## Steady roughness from random grooves and height-selective removal

Random abrasive grooves roughen a surface, while faster removal of high places levels it. For parallel parabolic grooves of depth $D$ and a selectivity length $L$, the balance gives the steady height variance

$$\sigma_\infty^2=\frac{\tfrac25 DL}{1-\tfrac{2D}{5L}},\qquad \sigma_\infty^2\to\tfrac25\,DL\quad\text{for } D/L\to0 .$$

### Premises and conventions

The grooves run parallel to the $y$ axis, so the height $H(x,t)$ depends on one lateral coordinate $x$ and on time $t$. Height is counted positive outward from the solid. Angle brackets denote the average over all realisations of the grooves and of the initial profile. The height relative to the mean is

$$z(x,t)=H(x,t)-\langle H\rangle ,\qquad \langle z\rangle=0 .$$

The model rests on four premises.

1. **Independent grooves.** Groove centres form a Poisson process of constant density $\mu$ per unit length and unit time. The number of centres in one region of the $(x,t)$ plane is independent of the number in any disjoint region. Each groove is cut instantaneously.

2. **Parabolic section.** At mean height, a groove centred at $x'$ removes the depth $g(x-x')$, where
$$g(x)=D\left(1-\frac{x^2}{a^2}\right)\ \text{for } |x|\le a,\qquad g(x)=0\ \text{for } |x|>a .$$
The groove has full width $2a$ and greatest depth $D$.

3. **Height selectivity.** At a point of relative height $z$, the removed depth is multiplied by
$$w=1+\frac zL .$$
The factor is evaluated at each point immediately before the cut.

4. **Initial state.** The initial profile is statistically homogeneous in $x$, has finite variance, and satisfies $z>-L$ everywhere. The groove depth satisfies $D<L$.

A groove thus changes the height by

$$H(x)\ \to\ H(x)-g(x-x')\,w(x). \tag{1}$$

### Mean removal as a clock

Two integrals of the groove profile are needed. The first is the cross-sectional area at mean height,

$$A_1=\int_{-a}^{a}g\,dx=D\left(2a-\frac{2a}{3}\right)=\frac{4aD}{3}. \tag{2}$$

The second is

$$A_2=\int_{-a}^{a}g^2\,dx=D^2\left(2a-\frac{4a}{3}+\frac{2a}{5}\right)=\frac{16aD^2}{15}. \tag{3}$$

During $dt$, the expected number of centres in $dx'$ is $\mu\,dx'\,dt$. By the independence premise, these new centres do not depend on the present height. The expected removal at a point of height $z$ is therefore

$$\mu\,dt\int g(x-x')\,w\,dx'=\mu A_1\left(1+\frac zL\right)dt .$$

This is the stated height-selective removal law. Averaging it over $z$ and using $\langle z\rangle=0$ gives the mean removal rate $\mu A_1$.

The mean removed thickness $q=\mu A_1t$ can replace time. In this variable,

$$d\langle H\rangle=-dq,\qquad \mu\,dx'\,dt=\frac{dx'\,dq}{A_1}. \tag{4}$$

The groove frequency has disappeared: it sets the pace of polishing, but not the roughness reached after a given mean removal.

Between cuts, $H$ at a fixed point is constant while the mean surface descends. Hence

$$\frac{dz}{dq}=1\quad\text{between cuts},\qquad z\to z-gw\quad\text{at a cut}. \tag{5}$$

In terms of $w$, the same rules are

$$\frac{dw}{dq}=\frac1L\quad\text{between cuts},\qquad w\to w\left(1-\frac gL\right)\quad\text{at a cut}. \tag{6}$$

Since $0\le g\le D<L$, the factor at a cut is positive. Between cuts $w$ increases. An initially positive $w$ therefore stays positive, and no groove ever adds material.

### Equation for the variance

Let $\sigma^2=\langle z^2\rangle$. The steady descent of the mean contributes

$$\left.\frac{d\sigma^2}{dq}\right|_{\text{descent}}=2\langle z\rangle=0 .$$

At a cut, the squared relative height changes by

$$(z-gw)^2-z^2=-2g\,zw+g^2w^2 . \tag{7}$$

The groove position is independent of the height just before the cut, so the averages over height and position factor. The height averages are

$$\langle zw\rangle=\langle z\rangle+\frac{\langle z^2\rangle}{L}=\frac{\sigma^2}{L},$$

$$\langle w^2\rangle=1+\frac{2\langle z\rangle}{L}+\frac{\langle z^2\rangle}{L^2}=1+\frac{\sigma^2}{L^2}.$$

Integration of (7) over groove centres with the density $1/A_1$ from (4) gives

$$\frac{d\sigma^2}{dq}=-\frac{2\sigma^2}{L}+\frac{A_2}{A_1}\left(1+\frac{\sigma^2}{L^2}\right). \tag{8}$$

The first term describes levelling by height-selective removal. The second describes roughening by the randomness of the cuts. It contains the factor $1+\sigma^2/L^2$ because the size of each cut itself depends on height.

Define the length

$$b=\frac{A_2}{2A_1}=\frac{16aD^2/15}{8aD/3}=\frac{2D}{5}. \tag{9}$$

The groove width cancels. Equation (8) becomes

$$\frac{d\sigma^2}{dq}=2b-k\sigma^2,\qquad k=\frac2L\left(1-\frac bL\right). \tag{10}$$

Because $D<L$, also $b<L$, and $k$ is positive.

### Steady value and approach to it

Setting the derivative in (10) to zero gives

$$\sigma_\infty^2=\frac{2b}{k}=\frac{bL}{1-b/L}
=\frac{\tfrac25DL}{1-\tfrac{2D}{5L}}. \tag{11}$$

To show that this value is reached, subtract it from $\sigma^2$. Equation (10) then reads

$$\frac{d}{dq}\left(\sigma^2-\sigma_\infty^2\right)=-k\left(\sigma^2-\sigma_\infty^2\right).$$

With initial variance $\sigma_0^2$, integration gives

$$\sigma^2(q)=\sigma_\infty^2+\left(\sigma_0^2-\sigma_\infty^2\right)e^{-kq}. \tag{12}$$

Every finite initial variance allowed by the premises therefore approaches the same limit.

For shallow grooves, division of (11) by $DL$ yields

$$\lim_{D/L\to0}\frac{\sigma_\infty^2}{DL}=\frac25 .$$

The relative excess of the full result over this leading form is

$$\frac{\sigma_\infty^2}{2DL/5}-1=\frac{2D}{5L-2D}. \tag{13}$$

Thus the condition $D\ll L$ makes the simple product $\tfrac25DL$ the leading variance. The corresponding root-mean-square roughness is $\sqrt{2DL/5}$, so it scales as the geometric mean of groove depth and selectivity length.

The steady variance $\sigma_\infty^2$, in units of $L^2$, is plotted against the relative groove depth $D/L$ for the full result (11) and for the leading form $\tfrac25DL$. The two curves merge for shallow grooves. For deeper ones the full result bends upward, and by (13) its relative excess approaches 2/3 as $D$ approaches $L$.

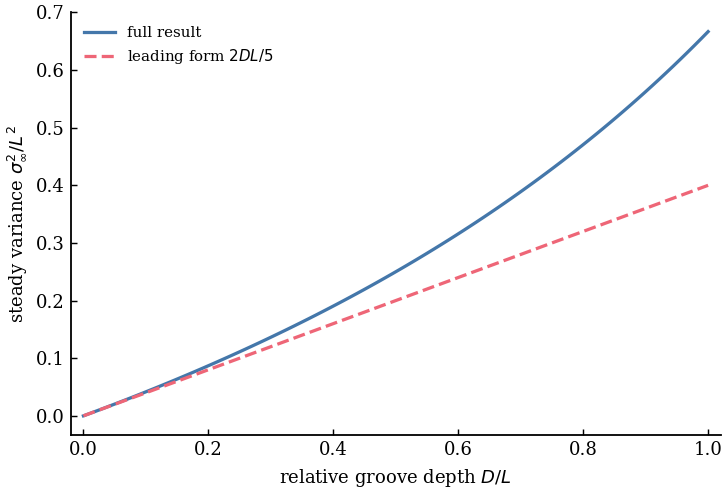

### Second derivation from the cutting history

The steady variance also follows by solving (6) for one point, without using the variance equation. Let $P(u)$ be the product of all factors $1-g/L$ from cuts made during the last removed thickness $u$. A contribution $du/L$ to $w$ that arose at age $u$ has since been multiplied by $P(u)$. For a process started in the remote past,

$$w=\frac1L\int_0^\infty P(u)\,du . \tag{14}$$

The initial value of $w$ drops out because its mean square is multiplied by $\langle P^2\rangle$, which is shown below to decay to zero.

For a Poisson process, the mean of a product of independent factors is the exponential of minus the integrated density times one minus the factor. This gives

$$\langle P(u)\rangle=\exp\left[-\frac{u}{A_1}\int\frac gL\,dx\right]=e^{-u/L}.$$

For the square,

$$\frac1{A_1}\int\left[1-\left(1-\frac gL\right)^2\right]dx
=\frac2L-\frac{A_2}{A_1L^2}=k,$$

and therefore $\langle P(u)^2\rangle=e^{-ku}$.

For $u_2>u_1$, the product $P(u_2)$ consists of $P(u_1)$ and an independent factor from the earlier interval of length $u_2-u_1$. Hence

$$\langle P(u_1)P(u_2)\rangle=e^{-ku_1}e^{-(u_2-u_1)/L}.$$

Squaring (14), and counting the two equal orderings of $u_1$ and $u_2$, gives

$$\langle w^2\rangle=\frac{2}{L^2}\int_0^\infty e^{-ku_1}du_1\int_0^\infty e^{-v/L}dv
=\frac{2}{kL}=\frac1{1-b/L}. \tag{15}$$

The mean of (14) is $\langle w\rangle=1$. Consequently,

$$\sigma_\infty^2=L^2\left(\langle w^2\rangle-1\right)=\frac{bL}{1-b/L},$$

in agreement with (11).

### Lateral correlation and the mean along a profile

The selectivity rule uses an ensemble mean. The lateral correlation shows how this mean is related to the average height along one long profile.

For two points separated by $r$, let $C(r)=\langle z_1z_2\rangle$. A groove removes $g_1w_1$ at the first point and $g_2w_2$ at the second, so

$$\Delta(z_1z_2)=-g_1w_1z_2-g_2w_2z_1+g_1g_2w_1w_2 .$$

The required height averages are $\langle w_1z_2\rangle=\langle w_2z_1\rangle=C/L$ and $\langle w_1w_2\rangle=1+C/L^2$. The descent of the mean contributes $\langle z_1\rangle+\langle z_2\rangle=0$. Integration over groove centres gives

$$\frac{dC}{dq}=-\frac{2C}{L}+2B(r)\left(1+\frac{C}{L^2}\right),\qquad
B(r)=\frac{1}{2A_1}\int g(x)g(x-r)\,dx . \tag{16}$$

For $0\le r\le2a$, the two parabolas overlap from $x=r-a$ to $x=a$. With $\rho=r/a$, integration of their product yields

$$B(r)=\frac{D}{80}(2-\rho)^3(\rho^2+6\rho+4). \tag{17}$$

For $r>2a$, there is no overlap and $B=0$. The steady correlation is

$$C_\infty(r)=\frac{L\,B(r)}{1-B(r)/L}. \tag{18}$$

At $r=0$, $B=b$, and (18) returns the variance (11). At $r=a$, $B/b=11/32$; this is also the limiting value of $C_\infty(a)/\sigma_\infty^2$ for $D/L\to0$. The groove width therefore sets the lateral scale of the roughness, although it does not enter the variance.

Now let $\bar z$ be the average of $z$ over a profile of length $\ell$. The Cauchy–Schwarz inequality gives $C_\infty(r)\le\sigma_\infty^2$, and $C_\infty$ vanishes for $|r|\ge2a$. Therefore

$$\langle\bar z^2\rangle=\frac1{\ell^2}\int_0^\ell\!\int_0^\ell C_\infty(x-x')\,dx\,dx'
\le\frac{4a\,\sigma_\infty^2}{\ell}. \tag{19}$$

The bound tends to zero as $\ell\to\infty$. In the steady state, the mean height along a long profile thus agrees in mean square with the ensemble mean used in the selectivity rule.

### Numerical illustration: finishing a model copper film

Consider a model copper film finished by grooves of depth $D=$ 0.5 nm. The selectivity length is assumed to be $L=$ 20 nm, and the incoming root-mean-square roughness is assumed to be $\sigma_0=$ 6 nm. The incoming profile satisfies the initial-state premise.

Equation (9) gives $b=$ 0.200 nm. The leading form of the steady variance is

$\tfrac25DL=$ 4 nm².

The full expression (11) gives

$\sigma_\infty^2=$ 4.04 nm², or $\sigma_\infty=$ 2.01 nm.

By (13), the full variance exceeds the leading form by 1.01 percent.

The thickness needed to approach this state follows from (12). Let the remaining excess variance be the fraction $f$ of $\sigma_\infty^2$, with $f$ equal to 5 percent. Solving for $q$ gives

$$q_f=\frac1k\ln\frac{\sigma_0^2-\sigma_\infty^2}{f\,\sigma_\infty^2}.$$

The result is $q_f=$ 51.2 nm of mean removal. According to (4), the mean number of grooves that cover a given point during this removal is $2aq_f/A_1=3q_f/(2D)$, which equals 153. These values describe the model film with the assumed selectivity length and incoming roughness.